Level lowering at an undercoordinated metal

A metal s orbital surrounded by oxygen p orbitals has its antibonding level pushed up by every metal–oxygen bond. Taking oxygens away removes part of that push, so the level comes down. This page derives the size of the shift, and then the condition under which the lowered level leaves the conduction band and becomes a gap state.

1. Premises and conventions

(a) The cluster is one metal atom with N oxygen neighbours, N ≥ 1. The basis holds one metal s orbital |s⟩ with energy E_s, and one p orbital |i⟩ with energy E_p on each oxygen, i = 1 … N. The basis is taken as orthonormal, and E_s > E_p. We write Δ = E_s − E_p > 0.

(b) Each |i⟩ lies along its metal–oxygen axis, with its positive lobe pointing outward, away from the metal. The s orbital is positive in its outer part.

(c) The coupling ⟨s|H|i⟩ is a two-centre quantity: it depends on the metal, on one oxygen and on a potential symmetric about the axis between them. All N bonds have the same length. Couplings between different oxygens are set to zero.

(d) Removing q oxygens, 1 ≤ q ≤ N, deletes their orbitals. E_s, E_p and the remaining couplings stay as they were, so the atoms do not relax.

(e) All energies are one-electron energies. Occupation does not enter.

Two consequences of (c) shorten the problem. First, an s orbital looks the same from every direction, so equal bond lengths give equal couplings, whatever the bond angles are. We call the common value V and take V > 0 for the orientation in (b). Second, the two oxygen p orbitals perpendicular to a bond do not couple to |s⟩. Such an orbital is odd under reflection in the plane that contains the bond and is perpendicular to the orbital's own axis. The s orbital and the two-centre potential are even under the same reflection, so the matrix element equals its own negative and vanishes. These orbitals stay at E_p and can be left out.

2. Levels of the cluster

Write a state as c_s|s⟩ + Σ_i c_i|i⟩. Projecting H|ψ⟩ = E|ψ⟩ on the basis gives

(E − E_s) c_s = V Σ_i c_i   (1)
(E − E_p) c_i = V c_s,   i = 1 … N   (2)

There are two cases.

Case A: c_s = 0. Equation (2) becomes (E − E_p) c_i = 0. At least one c_i is nonzero, so E = E_p. Equation (1) then demands Σ_i c_i = 0. This is one linear condition on N coefficients, so there are N − 1 independent states of this kind. They are nonbonding: they have no metal part, and their energy does not depend on V.

Case B: c_s ≠ 0. Now E cannot equal E_p, since (2) would read 0 = V c_s. We may therefore divide:

c_i = V c_s / (E − E_p)   (3)

All oxygen coefficients are equal. Inserting (3) in (1) and cancelling c_s gives

(E − E_s)(E − E_p) = N V²   (4)

The N bonds thus act like a single bond of strength √N · V. Equation (4) is quadratic in E, with the roots

E = (E_s + E_p)/2 ± R_N,   R_N = √(Δ²/4 + N V²)   (5)

Together with the N − 1 nonbonding states this makes N + 1 levels, as many as there are basis orbitals, so none is missing.

The upper root is the level we want:

E_N = (E_s + E_p)/2 + √((E_s − E_p)²/4 + N V²)   (6)

To see that it is antibonding, note that R_N > Δ/2. Hence E_N > E_s > E_p, and by (3) every c_i has the same sign as c_s. By (b), the oxygen lobe that faces the metal is negative where the outer part of the s orbital is positive. The wave function therefore changes sign along each bond.

For N = 0 no oxygen is left and the level is E_s. Formula (6) gives the same value, because √(Δ²/4) = Δ/2 for Δ > 0. We can thus use it for every N − q from 0 upward.

3. How much of the state sits on the metal

From (3), the normalised weight of the antibonding state on |s⟩ is

w_N = (E_N − E_p)² / [(E_N − E_p)² + N V²]

Use E_N − E_p = R_N + Δ/2 and N V² = R_N² − Δ²/4. The denominator becomes 2R_N² + Δ R_N = 2R_N (R_N + Δ/2), so that

w_N = (R_N + Δ/2)/(2R_N) = 1/2 + Δ/(4R_N)   (7)

More than half of the state is on the metal. Since R_N falls when oxygens are removed, the metal weight rises: the undercoordinated site has a lower level and a more metal-like one.

4. The lowering

By premise (d), the cluster left after losing q oxygens is the same problem with N replaced by N − q. The mean energy (E_s + E_p)/2 cancels in the difference:

δ = E_N − E_(N−q) = R_N − R_(N−q)   (8)

Multiply and divide by R_N + R_(N−q). The numerator is R_N² − R_(N−q)² = N V² − (N − q) V² = q V², and therefore

δ = q V² / (R_N + R_(N−q))   (9)

This form shows several things at once.

Sign. Every factor is positive, so δ > 0. Losing oxygen lowers the antibonding level.

Upper bound. R_N > Δ/2 and R_(N−q) ≥ Δ/2, so the denominator exceeds Δ and

δ < q V²/Δ   (10)

The right-hand side is the second-order perturbation result, in which each bond pushes the s level up by V²/Δ. Equation (9) approaches it when V/Δ → 0, because both square roots then tend to Δ/2.

Successive losses. For q = 1 the lowering is V²/(R_N + R_(N−1)). The denominator is smaller for smaller N, so each further oxygen lost lowers the level by more than the one before.

5. When does the lowered level become a gap state?

So far the metal site stood alone. In a solid, its antibonding orbital couples to those of other metal sites, and these couplings spread the levels into a conduction band. A lowered site energy can still lie inside that band. To find out when a state splits off, we need a model of the host.

Further premises:

(f) The conduction band is built from one antibonding orbital per metal site, taken as orthonormal. In the host H₀ every site has the energy E_N, and fixed hopping amplitudes connect the sites.

(g) Site 0 loses q oxygens. Its energy becomes E_N − δ and the hopping amplitudes keep their values. This is a separate premise, since (7) shows that the orbital itself changes.

(h) The local density of states of the host at site 0 is a semi-ellipse of half-width W > 0. With x the energy measured from E_N,

ρ(x) = (2/(πW²)) √(W² − x²),   −W ≤ x ≤ W   (11)

It is normalised to one. The lower edge of the whole host spectrum is E_c = E_N − W.

Let |0⟩ be the orbital of site 0. The Hamiltonian with the defect is H₀ − δ|0⟩⟨0|. Look for a state |ψ⟩ with an energy E below E_c:

(H₀ − E)|ψ⟩ = δ |0⟩⟨0|ψ⟩   (12)

Because E lies below the spectrum of H₀, the operator H₀ − E has a bounded inverse. It follows that ⟨0|ψ⟩ ≠ 0, since otherwise (12) would give |ψ⟩ = 0. Apply the inverse, project on ⟨0| and cancel ⟨0|ψ⟩:

1/δ = F(y),   F(y) = ∫ ρ(x)/(x + y) dx,   y = E_N − E > W   (13)

The integral runs from −W to W. Conversely, any solution y > W of (13) gives a normalisable state, namely (H₀ − E)⁻¹|0⟩.

To evaluate F, set x = W cos θ. Then ρ(x) dx turns into (2/π) sin²θ dθ, with θ running from 0 to π:

F(y) = (2/π) ∫ sin²θ/(y + W cos θ) dθ   (14)

Next, W² sin²θ = (y − W cos θ)(y + W cos θ) − (y² − W²). Dividing by y + W cos θ gives

W² sin²θ/(y + W cos θ) = y − W cos θ − (y² − W²)/(y + W cos θ)   (15)

The first term integrates to πy and the second to zero. For the third, put u = tan(θ/2):

∫ dθ/(y + W cos θ) = ∫ 2 du/[(y + W) + (y − W)u²] = π/√(y² − W²)   (16)

where u runs from 0 to ∞. Collecting the terms,

F(y) = 2 (y − √(y² − W²))/W²   (17)

The integrand in (13) falls as y grows, so F decreases steadily, from 2/W at the band edge y = W towards 0 for y → ∞. Equation (13) therefore has a solution with y > W if and only if 1/δ < 2/W, that is,

W < 2δ   (18)

This is the condition for a state below the conduction band. To find its energy, write (13) with (17) as

y − W²/(2δ) = √(y² − W²)

Squaring and cancelling y² leaves −yW²/δ + W⁴/(4δ²) = −W², hence

y = δ + W²/(4δ)   (19)

Squaring can add false roots, so check the sign. The left-hand side before squaring equals δ − W²/(4δ), which is positive exactly when (18) holds. The state then has the energy

E_b = E_N − δ − W²/(4δ)   (20)

and its depth below the band edge is

E_c − E_b = δ + W²/(4δ) − W = (2δ − W)²/(4δ)   (21)

For W → 0 equation (20) returns E_N − δ = E_(N−q), the level of the isolated cluster. For W ≥ 2δ no state lies below the band, although the site energy is lowered by the same δ. Undercoordination is thus a local route to a gap state when the lowering beats half of the half-width.

One check remains: the state must also lie above the valence band. Under (18), W²/(4δ) < δ, so E_b > E_N − 2δ. If the top of the valence band is placed at the nonbonding energy E_p, a sufficient condition is

E_N − 2δ > E_p   (22)

6. Illustration: gallium losing one of five oxygens

Take a model gallium site with N = 5 and q = 1. The parameters are assumed round values: Δ = 5 eV and V = 2 eV. Energies are counted from E_p, so E_p = 0 and E_s = Δ.

The two square roots from (5) are

R_5 = √(Δ²/4 + 5V²) = 5.123 eV
R_4 = √(Δ²/4 + 4V²) = 4.717 eV

Adding Δ/2 gives the antibonding levels

E_5 = 7.623 eV
E_4 = 7.217 eV

and the lowering

δ = E_5 − E_4 = V²/(R_5 + R_4) = 0.406 eV

The second-order bound (10) is V²/Δ = 0.800 eV. It lies above δ, as it must. The metal weight (7) rises from 0.744 to 0.765.

By (18), the lost oxygen produces a state below the conduction band if the half-width W of the host band is smaller than 2δ = 0.813 eV. For a wider band, the site energy is still lowered by δ, but no state splits off. Condition (22) is met, since E_5 − 2δ = 6.811 eV lies above E_p = 0. Any state that splits off is therefore a gap state of this model. These numbers follow from the assumed Δ and V and describe the model site, not a measured gallium oxide.

The lowest energy of the solid with the defect is compared with the host band edge E_c as W varies, at fixed Δ = 5 eV and V = 2 eV, with energies measured from E_5. The split-off state approaches the edge as the band widens and merges with it at W = 2δ = 0.813 eV. Between W = δ and W = 2δ the lowered site energy already lies inside the band, yet a state remains below the edge.

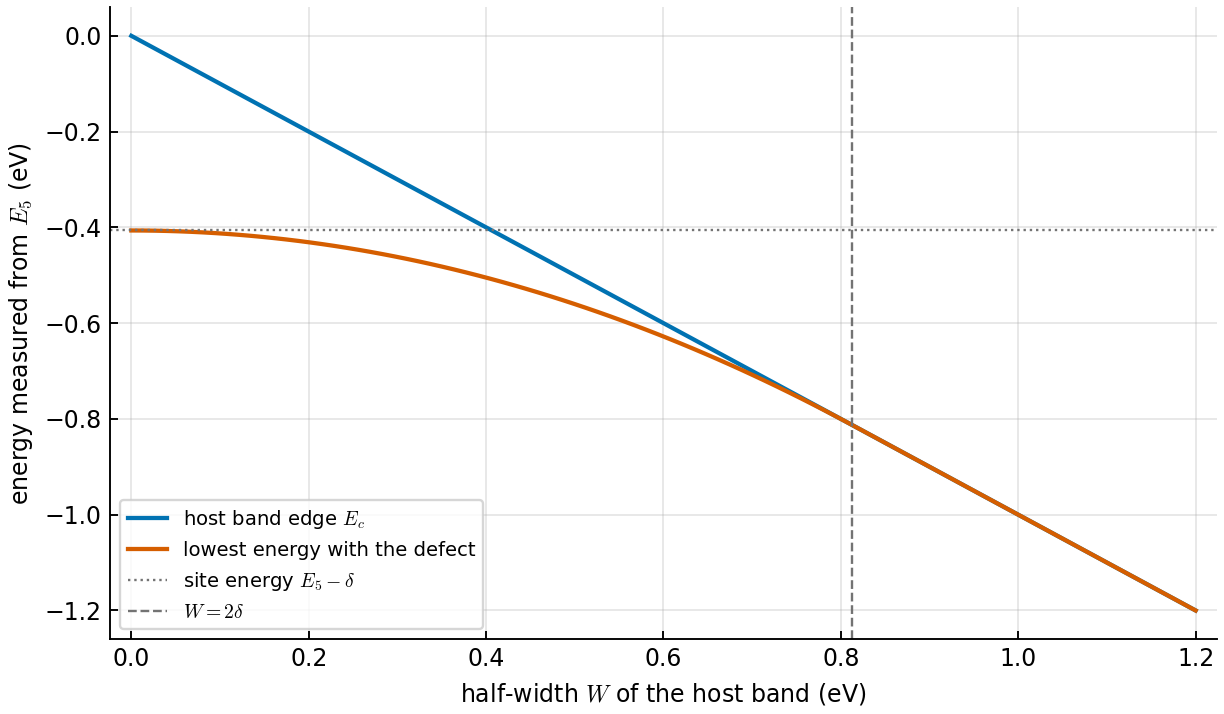

